# Interface pressure on a via that is stiffer or softer than its substrate

Dear colleague,

The radial pressure between a hot via and its substrate follows from one matching condition: both solids must agree on the radius of their common wall. For a long, isolated, bonded via the result is

$$
p=\frac{(1+\nu_f)\,e}{\dfrac{(1+\nu_f)(1-2\nu_f)}{E_f}+\dfrac{1+\nu_m}{E_m}},\qquad e=(\alpha_f-\alpha_m)\,\Delta T .
$$

Here $f$ denotes the fill and $m$ the substrate. I derive it below, show where its axial condition comes from, and then put in numbers for a gold via.

## Premises and conventions

1. The via is a solid cylinder of radius $a$ along $z$. The substrate fills $r>a$ without limit, and its stress vanishes far from the via.
2. Both solids are homogeneous, isotropic and linearly elastic, with Young's modulus $E$, Poisson's ratio $\nu$ and expansion coefficient $\alpha$. These are independent of temperature. The bulk modulus $K$ and shear modulus $G$ are positive.
3. $\Delta T$ is the uniform temperature change from a state in which both solids are free of stress. Strains are small and measured from that state.
4. The wall is bonded, with no liner between the solids.
5. We look at sections far from the via's ends. The displacement there is $u(r)$ in the radial direction and $\varepsilon_z z$ in the axial direction, with one constant $\varepsilon_z$ for both solids.
6. The axial strain is locked to that of the unstressed substrate: $\varepsilon_z=\alpha_m\Delta T$.

Tensile stress is positive. The pressure $p$ is defined by $\sigma_r(a)=-p$, so positive $p$ means compression across the wall.

Hooke's law with thermal expansion reads, for each principal direction $i$ with $j,k$ the other two,

$$
\varepsilon_i=\alpha\Delta T+\frac{\sigma_i-\nu(\sigma_j+\sigma_k)}{E}. \tag{1}
$$

Its inverse is

$$
\sigma_i=\lambda(\varepsilon_r+\varepsilon_\theta+\varepsilon_z)+2G\varepsilon_i-3\alpha K\Delta T,\qquad \lambda=K-\tfrac23G. \tag{2}
$$

## Step 1: the radial field in either solid

The in-plane strains are $\varepsilon_r=u'$ and $\varepsilon_\theta=u/r$. Radial equilibrium without body forces requires

$$
\frac{d\sigma_r}{dr}+\frac{\sigma_r-\sigma_\theta}{r}=0 .
$$

From (2), the first term is $\lambda(u'+u/r)'+2Gu''$. The second is $2G(u'-u/r)/r$, which equals $2G(u/r)'$. Their sum gives

$$
(\lambda+2G)\,\frac{d}{dr}\left(u'+\frac ur\right)=0 .
$$

Since $\lambda+2G=K+\tfrac43G>0$, the bracket is a constant, which I call $2\beta$. Then $(ru)'=2\beta r$, and integration gives

$$
u=\beta r+\frac Br . \tag{3}
$$

Two properties follow by putting (3) into (2). The sum $\sigma_r+\sigma_\theta$ is independent of $r$, because $u'+u/r=2\beta$. The difference is $\sigma_r-\sigma_\theta=-4GB/r^2$.

## Step 2: the via

The displacement must stay finite on the axis, so $B=0$ in the via. Then $\varepsilon_r=\varepsilon_\theta=\beta$, and the two in-plane stresses are equal and uniform. Their value is fixed at the wall:

$$
\sigma_r=\sigma_\theta=-p .
$$

The axial line of (1), with $\varepsilon_z=\alpha_m\Delta T$, reads

$$
\alpha_m\Delta T=\alpha_f\Delta T+\frac{\sigma_z+2\nu_fp}{E_f},
$$

and hence

$$
\sigma_z=-E_fe-2\nu_fp . \tag{4}
$$

Now insert this into the hoop line of (1):

$$
\begin{aligned}
\frac{u(a)}a&=\alpha_f\Delta T+\frac{-p-\nu_f(-p+\sigma_z)}{E_f}\\
&=\alpha_f\Delta T+\nu_fe-\frac{(1-\nu_f-2\nu_f^2)\,p}{E_f}\\
&=\alpha_f\Delta T+\nu_fe-\frac{(1+\nu_f)(1-2\nu_f)\,p}{E_f}. 
\end{aligned}\tag{5}
$$

The term $\nu_fe$ is the sideways bulge of a fill that is prevented from lengthening freely.

## Step 3: the substrate

Far from the via both in-plane stresses vanish. Their sum is constant, so it is zero everywhere in the substrate. Together with the $1/r^2$ form of the difference and the wall condition, this gives

$$
\sigma_r=-p\frac{a^2}{r^2},\qquad \sigma_\theta=+p\frac{a^2}{r^2}. \tag{6}
$$

The axial line of (1) then becomes $\alpha_m\Delta T=\alpha_m\Delta T+\sigma_z/E_m$, so $\sigma_z=0$. At the wall the hoop line gives

$$
\frac{u(a)}a=\alpha_m\Delta T+\frac{(1+\nu_m)\,p}{E_m}. \tag{7}
$$

## Step 4: matching the wall

A bonded wall has one radius. Equating (5) and (7), and collecting the thermal terms on the left, yields

$$
(1+\nu_f)e=p\left[\frac{(1+\nu_f)(1-2\nu_f)}{E_f}+\frac{1+\nu_m}{E_m}\right].
$$

Division by the bracket gives the stated pressure. The bracket is positive, because positive $K$ and $G$ make $E$, $1+\nu$ and $1-2\nu$ positive. The sign of $p$ is therefore the sign of $e$. The radius $a$ has cancelled: under these premises, narrow and wide vias carry the same pressure.

If the two solids share $E$ and $\nu$, the bracket becomes $2(1+\nu)(1-\nu)/E$, and

$$
p=\frac{Ee}{2(1-\nu)} .
$$

## Step 5: the same result in bulk and shear moduli

The isotropic relations

$$
E=\frac{3GK}{K+G/3},\qquad 1+\nu=\frac32\,\frac{K}{K+G/3},\qquad 1-2\nu=\frac{G}{K+G/3}
$$

turn the fill's compliance into $1/[2(K_f+G_f/3)]$. The substrate's compliance is $(1+\nu_m)/E_m=1/(2G_m)$. Substitution and multiplication of numerator and denominator by $2(K_f+G_f/3)G_m$ give

$$
p=\frac{3eK_fG_m}{G_m+K_f+G_f/3}. \tag{8}
$$

Of the substrate's elastic constants, only the shear modulus enters (8). For $G_m\to\infty$ the pressure tends to $3eK_f$, the pressure needed to cancel the whole volumetric mismatch.

The axial stress also becomes simple. By (7), the radial strain in the via is $\alpha_m\Delta T+p/(2G_m)$, while its axial strain is $\alpha_m\Delta T$. Taking the difference of two lines of (2),

$$
\sigma_z-\sigma_r=2G_f(\varepsilon_z-\varepsilon_r)=-\frac{G_f}{G_m}p,
$$

so that

$$
\sigma_z=-p\left(1+\frac{G_f}{G_m}\right). \tag{9}
$$

For $e>0$ the via is thus compressed more strongly along its axis than across it.

## Step 6: why the axial strain is locked

Premise 6 can be derived from force balance. Replace the unlimited substrate by a concentric sleeve $a<r<b$ with a traction-free outer wall. Let $\varepsilon_z$ be unknown, and require zero net axial force on the section. Define

$$
q=\frac{a^2}{b^2-a^2},
$$

the ratio of the via's area to the sleeve's area. Let $S$ be the axial stress in the via.

By Step 1 the sleeve has $\sigma_r=C-D/r^2$ and $\sigma_\theta=C+D/r^2$. The conditions $\sigma_r(b)=0$ and $\sigma_r(a)=-p$ give $C=qp$ and $D/a^2=(1+q)p$. Hence $\sigma_\theta(a)=(1+2q)p$. The sleeve's axial stress is uniform, because its axial strain and the sum $\sigma_r+\sigma_\theta$ are uniform. Force balance makes it $-qS$. The axial strain of the sleeve is therefore

$$
\varepsilon_z=\alpha_m\Delta T-\frac{q\,(S+2\nu_mp)}{E_m}. \tag{10}
$$

Equal axial strains and equal hoop strains at the wall supply two linear equations for $p$ and $S$:

$$
\begin{aligned}
\left(\frac{2\nu_f}{E_f}+\frac{2q\nu_m}{E_m}\right)p+\left(\frac1{E_f}+\frac q{E_m}\right)S&=-e,\\
\left(\frac{1-\nu_f}{E_f}+\frac{1+\nu_m+2q}{E_m}\right)p+\left(\frac{\nu_f}{E_f}+\frac{q\nu_m}{E_m}\right)S&=e .
\end{aligned}\tag{11}
$$

At $q=0$ the determinant of this system is

$$
-\frac1{E_f}\left[\frac{(1+\nu_f)(1-2\nu_f)}{E_f}+\frac{1+\nu_m}{E_m}\right]\neq0 .
$$

The coefficients are continuous in $q$, so $p$ and $S$ approach finite limits as $b\to\infty$. The correction in (10) then vanishes with $q$, which is premise 6. The limiting $p$ is the pressure found in Step 4.

## A gold via in a model wafer

Take a gold via that is free of stress at 293 K and is heated by 50 K. For the gallium arsenide wafer I substitute an isotropic model substrate with assumed parameters: $E_m$ = 85 GPa, $\nu_m$ = 0.3 and $\alpha_m$ = 6 ppm/K. The pressures below belong to this model.

For gold, the compiled room-temperature constants listed by D. N. Blaschke are $C_{11}$ = 192.44 GPa, $C_{12}$ = 162.98 GPa and $C_{44}$ = 42 GPa. The linear expansion at 293 K, listed by Kaye and Laby Online (NPL), is 14.2 ppm/K.

These constants describe a cubic crystal, whereas the derivation needs an isotropic fill. I therefore assume that the via is a bonded aggregate of many small, randomly oriented grains. Uniform compression of a cubic grain produces equal normal stresses, whatever its orientation, so the aggregate has

$$
K_f=C_{12}+\frac{C_{11}-C_{12}}3 .
$$

Cubic expansion is the same in all directions, so the aggregate also keeps the grain's $\alpha_f$.

A cubic grain has two shear moduli: $\eta_1=(C_{11}-C_{12})/2$ for two of the five independent shear modes, and $\eta_2=C_{44}$ for the other three. The Voigt and Reuss bounds for the aggregate are the weighted arithmetic and harmonic means:

$$
G_V=\frac{2\eta_1+3\eta_2}5,\qquad G_R=\frac5{2/\eta_1+3/\eta_2},\qquad G_R\le G_f\le G_V .
$$

The quantities common to both bounds are:

- mismatch strain $e$ = 4.10 × 10⁻⁴
- fill bulk modulus $K_f$ = 173 GPa
- substrate shear modulus $G_m=E_m/[2(1+\nu_m)]$ = 32.7 GPa

The isotropic relations of Step 5 give $E_f$ and $\nu_f$ at each bound. The pressure then follows from the formula of Step 4, and the axial stress from (9).

| Quantity | Reuss bound | Voigt bound |
|---|---:|---:|
| $G_f$ (GPa) | 24.1 | 31.1 |
| $E_f$ (GPa) | 69.2 | 88.0 |
| $\nu_f$ | 0.433 | 0.415 |
| $p$ (MPa) | 32.5 | 32.2 |
| $\sigma_z$ in the via (MPa) | −56.6 | −62.8 |

By (8), $p$ falls as $G_f$ rises when $e>0$. The two pressures therefore enclose the model's answer:

$p$ lies between 32.2 MPa and 32.5 MPa.

The interval is 1.1 percent of its lower end. The axial stress is enclosed as well. Equations (8) and (9) give

$$
|\sigma_z|=3eK_f\,\frac{G_m+G_f}{G_m+K_f+G_f/3},
$$

and the derivative of the fraction with respect to $G_f$ has the positive numerator $K_f+\tfrac23G_m$. On heating, the wall is in radial compression, and by (6) the adjoining substrate carries a hoop tension equal to $p$.

The plot below shows both compressive stresses in the gold via against the substrate's shear modulus, for the same heating by 50 K and with $G_f$ held at its Voigt bound of 31.1 GPa. In a very soft substrate the radial pressure nearly vanishes while the axial compression remains. As the substrate stiffens, both rise towards the common limit $3eK_f$ = 213 MPa.

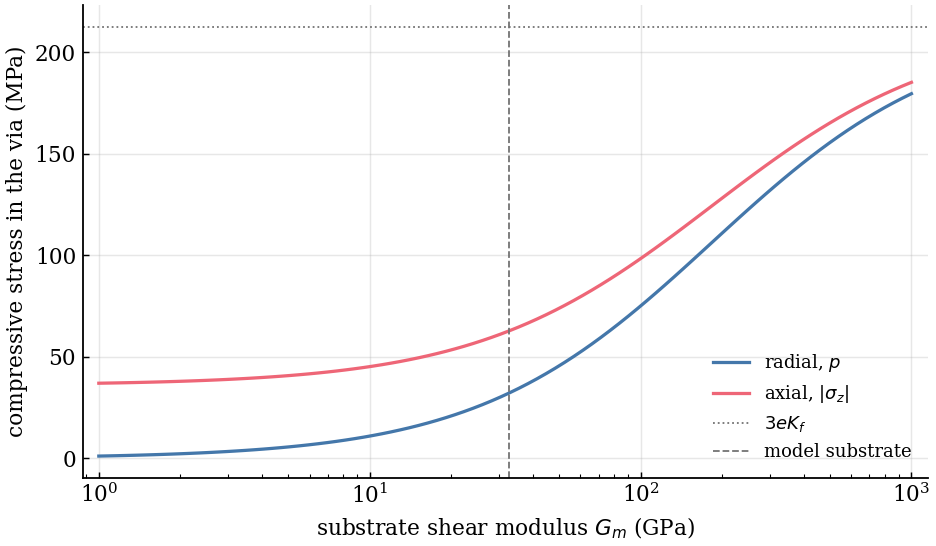

